\section{Random anion mixing in the square-root law}

A film $AC_yD_{1-y}$ is in equilibrium with the ideal gases $C_2$ and $D_2$ at a common activity of $A$. Then $\mu_{AC}=\mu_A+\tfrac12\mu_{C_2}$ and $\mu_{AD}=\mu_A+\tfrac12\mu_{D_2}$. Subtraction removes $\mu_A$. With $G$ the Gibbs energy per mole of formula units,
\begin{equation}
\frac{\partial G}{\partial y}=\mu_{AC}-\mu_{AD}=\tfrac12\left(\mu_{C_2}-\mu_{D_2}\right).
\label{eq:exchange}
\end{equation}
For a regular solution, whose excess Gibbs energy is $Wy(1-y)$, this gives
\begin{equation}
\frac{y}{1-y}\,\exp\!\left[\frac{W(1-2y)}{RT}\right]=K\left(\frac{p_{C_2}}{p_{D_2}}\right)^{1/2},
\label{eq:law}
\end{equation}
where $RT\ln K=\mu^\circ_{AD}-\mu^\circ_{AC}+\tfrac12(\mu^\circ_{C_2}-\mu^\circ_{D_2})$.

\subsection*{Where the assumption enters}

The square root comes from the vapour. The left side comes from the film, and it assumes that $C$ and $D$ are placed at random on the anion sublattice. To drop this assumption, let each unlike nearest-neighbour anion pair cost an energy $w$ relative to the mean of the two like pairs. Each anion has $z$ such neighbours, and $W=N_{\mathrm A}zw$. All other contributions to $G$ are taken as linear in $y$.

\subsection*{The first correction}

At fixed composition the configurational energy of $N$ anions is $E=wN_{CD}$, apart from a constant. Expanding the logarithm of the partition function to second order in $w$ gives
\begin{equation}
F=-k_{\mathrm B}T\ln\Omega+\langle E\rangle_0-\frac{\langle E^2\rangle_0-\langle E\rangle_0^2}{2k_{\mathrm B}T},
\end{equation}
where $\Omega$ counts the arrangements and the averages are over random ones. Let $c_i=1$ for $C$ and $0$ for $D$, and let $\delta_i=c_i-y$. A pair $ij$ contributes to $N_{CD}$ the amount
\begin{equation}
c_i+c_j-2c_ic_j=2y(1-y)+(1-2y)(\delta_i+\delta_j)-2\delta_i\delta_j .
\end{equation}
The linear terms sum to zero because $\sum_i\delta_i=0$. For large $N$, the $zN/2$ pairs give $\langle E\rangle_0=zNw\,y(1-y)$ and a variance $4w^2(zN/2)\,y^2(1-y)^2$. Per mole, the excess becomes
\begin{equation}
G^{\mathrm{ex}}=Wy(1-y)-\frac{W^2}{zRT}\,y^2(1-y)^2 .
\end{equation}
Differentiating and inserting the result in \eqref{eq:exchange} yields
\begin{equation}
\frac{y}{1-y}\exp\!\left\{\frac{W(1-2y)}{RT}\left[1-\frac{2W}{zRT}\,y(1-y)\right]\right\}=K\left(\frac{p_{C_2}}{p_{D_2}}\right)^{1/2}.
\label{eq:corrected}
\end{equation}
At fixed $y$, the pressure ratio is therefore multiplied by
\begin{equation}
f=\exp\!\left[-\frac{4W^2}{zR^2T^2}\,y(1-y)(1-2y)\right].
\end{equation}
With tetramers on both sides the exponent in \eqref{eq:corrected} is $1/4$, with a different $K$, and the factor is $f^2$.

\subsection*{Size for GaAs$_{1-y}$Sb$_y$}

Here $C$ is Sb and $D$ is As, and the fcc anion sublattice has $z=12$. Take $T=900$ K, $y=0.2$ and an assumed $W=14$ kJ/mol, so that $W/RT=1.87$. The square bracket in \eqref{eq:corrected} lowers the interaction exponent by 5.0\%. The ratio $p_{\mathrm{Sb}_2}/p_{\mathrm{As}_2}$ needed for this composition is multiplied by $f=0.894$, a reduction of 11\%. The constant $K$ cancels from this comparison.

The plot below shows $f$ against $y$ at $T=900$ K and $z=12$, for the assumed $W$ and for half that value. The correction lowers the required pressure ratio for $y<1/2$, vanishes at $y=1/2$ and raises the ratio for $y>1/2$. Halving $W$ brings $f$ much closer to 1, because $\ln f$ is proportional to $W^2$.

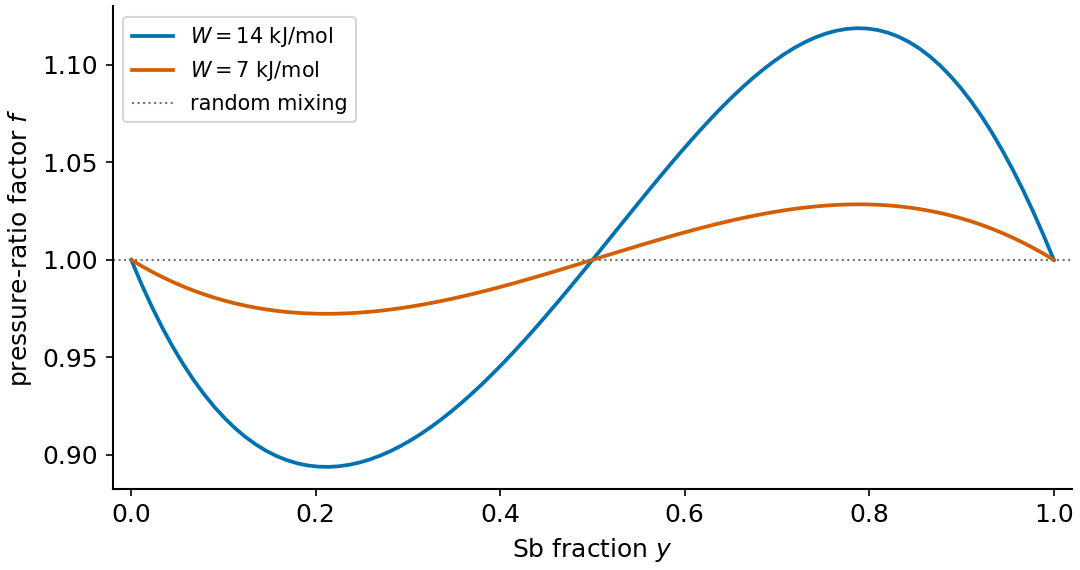

Conversely, keep the pressure ratio that \eqref{eq:law} assigns to $y=0.2$. Solving \eqref{eq:corrected} then gives $y=0.225$. For $W>0$, correlation reduces the number of costly unlike pairs, so this model film takes up more antimony from the same vapour.